Density and distance of a sheet of interface spins from Ramsey times

1. Problem

An electron spin in a Si/SiGe quantum dot is dephased by nuclear spins and by a sheet of paramagnetic spins at the oxidised silicon cap. Dots of type 1 lie h = 40 nm below the lower face of the cap. Dots of type 2 lie under the same cap, closer to it by Δ = 20 nm. The temperature is T = 100 mK. A field B₀ = 50 mT is applied either normal to the sheet (⊥) or in its plane (∥).

The following Ramsey times T₂* are made for the exercise and rounded as data are.

type 1:   T₂*(⊥) = 35.2 μs,   T₂*(∥) = 46.9 μs
type 2:   T₂*(⊥) = 14.7 μs,   T₂*(∥) = 22.8 μs

Each entry is the inverse square root of the mean of 1/T₂*² over its own set of many dots. The four errors are independent, each with a relative standard deviation η = 1 %. The values of h, Δ, T and B₀ are treated as free of error.

Wanted, with standard errors: the areal density s of the sheet spins, the distance d₁ from the sheet to the dots of type 1, and the nuclear contribution to the dephasing of each type.

2. Premises

SI units are used, with C = μ₀/4π.

(a) The sheet is the infinite plane z = 0, and ρ is the position within it. The z axis points towards the dot, which lies at z = d. For the two types, d = d₁ and d = d₂ = d₁ − Δ.

(b) The sheet spins are placed at random with uniform mean density s, so a sum over them, averaged over dots, is s∫d²ρ. Different spins are uncorrelated. Each has quantum number S and moment mᵢ = −gμ_B Sᵢ, with the components Sᵢ in units of ħ.

(c) The dot is flat, with probability density exp(−ρ²/a²)/(πa²) about its centre. Its spin responds to the field averaged over this density, with gyromagnetic ratio of magnitude γ = g_e μ_B/ħ.

(d) The Zeeman energies of the dot spin and of a sheet spin, and their difference, are large against the dipolar coupling. First-order perturbation theory then retains the product of the two spin components along b, the unit vector of the applied field.

(e) The components S_b of the sheet spins and the nuclear field are constant during one Ramsey shot. Over the shots, S_b samples the thermal distribution of a free spin in the field B₀.

(f) The nuclear field is uncorrelated with the sheet. Its variance does not depend on the direction b, but may differ between the two types.

Assumed parameters: S = 0.5, g = 2.01, g_e = 2, and a = 15 nm for both types. All inferred values are those of this model.

3. Variance at a point for isotropic spins

First take unpolarised spins that fluctuate isotropically. The three components share S(S+1) equally:

⟨mᵢ⟩ = 0,   ⟨mᵢmⱼ⟩ = δᵢⱼ g²μ_B² S(S+1)/3.

At distance r in the direction of the unit vector n, one moment gives the field

Bᵢ = (C/r³) Σⱼ (3nᵢnⱼ − δᵢⱼ) mⱼ.

Since n·n = 1, the square of the matrix 3nᵢnⱼ − δᵢⱼ is δᵢⱼ + 3nᵢnⱼ. One spin therefore contributes

⟨BᵢBⱼ⟩ = C² g²μ_B² [S(S+1)/3] (δᵢⱼ + 3nᵢnⱼ)/r⁶.   (1)

The variances of uncorrelated spins add. With r² = ρ² + d², a ring of the sheet has area 2πr dr, and r runs from d to ∞. For the normal component, n_z² = d²/r², and

∫ 2πr (1 + 3d²/r²) r⁻⁶ dr = 2π(1/4 + 1/2)/d⁴ = 3π/(2d⁴).

Hence

⟨B_z²⟩ = (μ₀/4π)² g²μ_B² S(S+1) πs/(2d⁴).   (2)

The rms normal field B_rms = √⟨B_z²⟩ is proportional to √s/d².

For a component in the plane, n_x² averages to (1 − d²/r²)/2 around the ring. The integral becomes 2π(5/8 − 1/4)/d⁴ = 3π/(4d⁴), so ⟨B_x²⟩ = ⟨B_y²⟩ = ⟨B_z²⟩/2.

4. Finite dot and applied field

Write the dipole field as B = C∇(m·∇)(1/r). For z > 0,

1/r = ∫ [d²k/(2π)²] (2π/k) exp(ik·ρ − kz).

Each ∇ becomes kκ, where κ = (i cos φ, i sin φ, −1) and φ is the azimuth of the wave vector. Averaging over the dot multiplies the transform by exp(−k²a²/4). As a function of the lateral offset between dot and spin, the averaged field along b thus has the transform

2πC k (b·κ)(m·κ) exp(−kd − k²a²/4).

Let δm = m − ⟨m⟩. Parseval's theorem turns the integral over spin positions into one over wave vectors, and the variance of the field along b is

σ² = 2πC² s G(d) ⟨ |b·κ|² |δm·κ|² ⟩,   (3)

G(d) = ∫₀^∞ k³ exp(−2kd − k²a²/2) dk.   (4)

The brackets in (3) average over φ and over the spin state. For a point dot, G = 3/(8d⁴). Isotropic spins have ⟨|δm·κ|²⟩ = 2g²μ_B² S(S+1)/3, and with b along z, (3) then reproduces (2).

For a > 0 put y = √2 d/a. Without the factor k³, the integral in (4) is √(π/2) exp(y²) erfc(y)/a. Applying −(1/8)∂³/∂d³ restores that factor:

G(d) = (2/a⁴) [1 + y² − √π y (y² + 3/2) exp(y²) erfc(y)].   (5)

The ratio F = 8d⁴G/3 is the factor by which the size of the dot reduces the variance.

By premise (d), the part of δm that enters the dephasing lies along b. Its mean square is g²μ_B²V, where V is the variance of S_b. For S = 1/2 the Boltzmann weights give ⟨S_b⟩ = −(1/2) tanh x, with x = gμ_B B₀/(2k_B T). Since S_b² = 1/4,

V = (1 − tanh²x)/4 = 1/(4 cosh²x).

Take b = (sin θ, 0, cos θ), so that |b·κ|² = cos²θ + sin²θ cos²φ. Equation (3) now contains the square of this quantity. The means of cos²φ and cos⁴φ are 1/2 and 3/8, so

σ² = 2πC² g²μ_B² V s G(d) f(θ),   (6)

f(θ) = cos⁴θ + cos²θ sin²θ + (3/8) sin⁴θ.

Thus f = 1 for ⊥ and f = 3/8 for ∥. For a point dot, unpolarised spins and θ = 0, (6) is half of (2). The other half of (2) comes from the moment components transverse to b, which premise (d) removes.

5. Forward model

In a shot of duration t, a static field deviation δB adds the phase γ δB t. A constant mean field drops out of the modulus of the coherence,

W(t) = |⟨exp(iγ δB t)⟩| = 1 − γ²⟨δB²⟩t²/2 + O(t⁴).

Define T₂* by W = 1 − (t/T₂*)² + O(t⁴). For a Gaussian distribution of δB this is the time at which W = 1/e. Then R = 1/T₂*² = γ²⟨δB²⟩/2 is linear in the variance, so its mean over dots obeys (6). The nuclear and sheet variances add:

R = R_n + K s G(d) f(θ),   K = πγ²C²g²μ_B²V.   (7)

Here R_n is the nuclear contribution. The given conditions and assumed parameters yield x = 0.338, V = 0.224 and K = 7.55 × 10⁻³⁸ m⁶ s⁻².

6. Inversion

Step 1: separate the two baths by their dependence on direction. For each type, (7) at the two orientations gives

D = R⊥ − R∥ = (5/8) K s G(d),   R_n = (8R∥ − 3R⊥)/5.   (8)

In units of ms⁻² the data give

type 1:   R⊥ = 807,   R∥ = 455,   D₁ = 352,   R_n = 243
type 2:   R⊥ = 4628,   R∥ = 1924,   D₂ = 2704,   R_n = 301

Step 2: find the distance. One depth fixes the product sG(d) and cannot distinguish a dense, distant sheet from a dilute, near one. In the ratio of the two depths both s and K cancel:

G(d₁ − Δ)/G(d₁) = D₂/D₁ = 7.67.   (9)

To see that the root is unique, define p = −∂ ln G/∂d. By (4), p is twice the mean of k, with the integrand of G as weight. Differentiating again, ∂p/∂d is −4 times the variance of k under that weight, and is negative. With p₁ = p(d₁) and p₂ = p(d₂), it follows that

P = p₂ − p₁ > 0.

The logarithm of the left side of (9) has the slope −P with respect to d₁, so there is at most one root. Solving (9) with (5) gives

d₁ = 42.9 nm,   d₂ = 22.9 nm.

At these distances F = 0.767 and F = 0.479, respectively.

Step 3: find the density from (8),

s = (8/5) D₁/[K G(d₁)] = 8.8 × 10¹² cm⁻².

The parameters g, g_e and T enter through K. The inferred distance is therefore independent of them, and the inferred density scales as 1/K.

7. Propagation of the data errors

Work to first order in the errors, and write u(X) for the standard error of X. From R = 1/T₂*² follows δR/R = −2δT₂*/T₂*, so u(R) = 2ηR. Independent errors add in quadrature, and (8) gives

ε = u(D)/D = 2η √(R⊥² + R∥²)/(R⊥ − R∥),   (10)

u(R_n) = (2η/5) √(64R∥² + 9R⊥²).

The two types have ε₁ = 5.3 % and ε₂ = 3.7 %. For R_n = 0, (10) would give 2η√73/5 = 3.4 %. The nuclear bath cancels from D but raises its error, because it increases both R⊥ and R∥.

The nuclear contributions are

type 1:   R_n = (243 ± 17) ms⁻²
type 2:   R_n = (301 ± 83) ms⁻²

They differ by 0.7 of the standard error of their difference, so the data are consistent with one nuclear bath for both types. Without the sheet, type 1 would have T₂* = R_n^(−1/2) = (64 ± 2) μs. The sheet supplies 70 % of its R⊥.

For the sheet parameters, let eᵢ = δDᵢ/Dᵢ with i = 1, 2. Since Δ is fixed, δd₂ = δd₁. The logarithm of the first equation of (8) varies as

eᵢ = δs/s − pᵢ δd₁.   (11)

The solution of this pair is

δd₁ = (e₁ − e₂)/P,   δs/s = (p₂e₁ − p₁e₂)/P.

The errors e₁ and e₂ come from different data and are independent. Hence

u(d₁) = √(ε₁² + ε₂²)/P,   u(s)/s = √(p₂²ε₁² + p₁²ε₂²)/P.   (12)

For a point dot p = 4/d, and the first of these becomes d₁d₂√(ε₁² + ε₂²)/(4Δ). At fixed ε₁ and ε₂ it diverges as the two depths approach each other.

At the solution, p₁ = 0.0823 nm⁻¹ and p₂ = 0.127 nm⁻¹. Equation (12) gives

u(d₁) = 1.4 nm,   u(s)/s = 16 %.

The relative error of the data is thus amplified 16 times in s. The covariance of δd₁ and δs/s is (p₂ε₁² + p₁ε₂²)/P². Dividing by the two standard errors gives the correlation coefficient 0.98: an overestimate of the distance goes with an overestimate of the density.

This correlation matters for the field. Inserted in (2), the inferred s and d₁ give the rms normal field of the unpolarised sheet at the centre of a type 1 dot, B_rms = 326 nT. Its variation is

δB_rms/B_rms = δs/(2s) − 2δd₁/d₁ = [(p₂ − 4/d₁)e₁ − (p₁ − 4/d₁)e₂]/(2P).

Adding the last two terms in quadrature gives a relative error of 2.0 %, less than a fifth of that of s.

By the 1/d² law the field at a type 2 dot is larger by the factor (d₁/d₂)², and equals 1100 nT. The corresponding energy g_e μ_B B_rms is 0.46 % of the Zeeman difference |g − g_e|μ_B B₀, consistent with premise (d).

8. Dependence on the assumed radius

The four data are used up by the four unknowns and do not test a. For a point dot, (9) has the closed solution

d₁ = qΔ/(q − 1),   q = (D₂/D₁)^(1/4).

This reproduces the same data with d₁ = 50.1 nm and s = 1.3 × 10¹³ cm⁻². The distance exceeds that of section 6 by 5.0 times u(d₁).

The density s needed to reproduce the value of D for each type is plotted against a trial distance d₁, for dots of radius a = 15 nm and for point dots, with Δ = 20 nm and K held fixed. Each type alone allows a whole curve of densities and distances, and the solution is where the curves of the two types cross. Neglecting the size of the dot moves this crossing from d₁ = 42.9 nm to 50.1 nm and to a higher density.

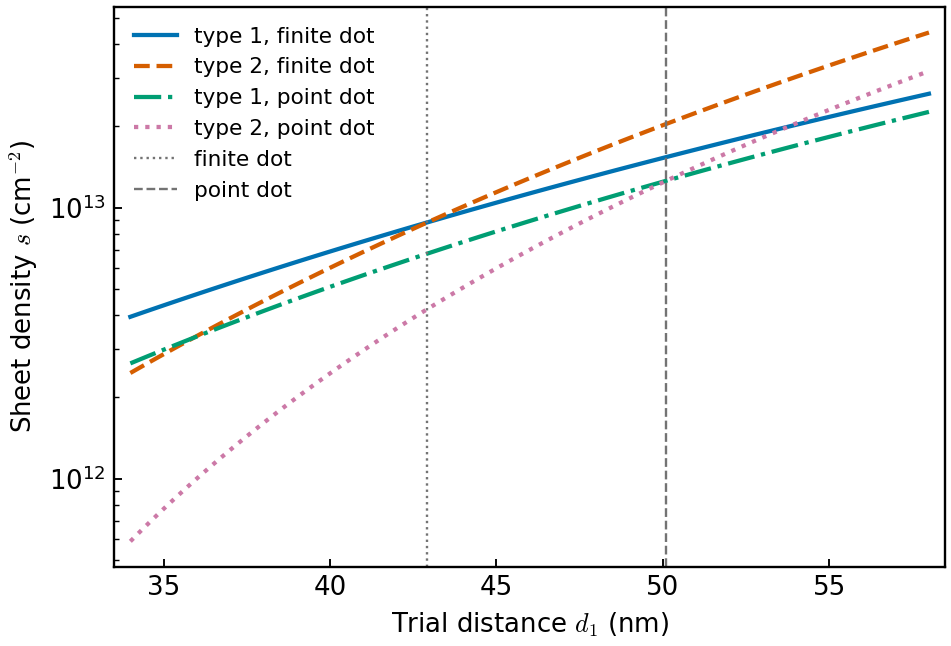

For a small change of radius, define w = −∂ ln G/∂ ln a. Multiplying both d and a by λ multiplies (4) by λ⁻⁴. Differentiation at λ = 1 gives pd + w = 4, so w₁ = 4 − p₁d₁ = 0.467 and w₂ = 4 − p₂d₂ = 1.09.

The right side of (11) gains the term −wᵢ δa/a. At fixed data, e₁ = e₂ = 0, and therefore

∂d₁/∂ ln a = −(w₂ − w₁)/P = −14 nm,

∂ ln s/∂ ln a = (p₂w₁ − p₁w₂)/P = −0.68.

Assume a standard uncertainty of 10 % in a, common to both types and independent of the data. It contributes 1.4 nm to the error of d₁ and 6.8 % to that of s. It leaves R_n unchanged, since the second equation of (8) does not contain a.

Adding these contributions in quadrature to (12) gives the result for the model:

s = 8.8 × 10¹² cm⁻², with a relative standard error of 18 %,

d₁ = (42.9 ± 2.0) nm.

The sheet lies d₁ − h = (2.9 ± 2.0) nm above the lower face of the cap.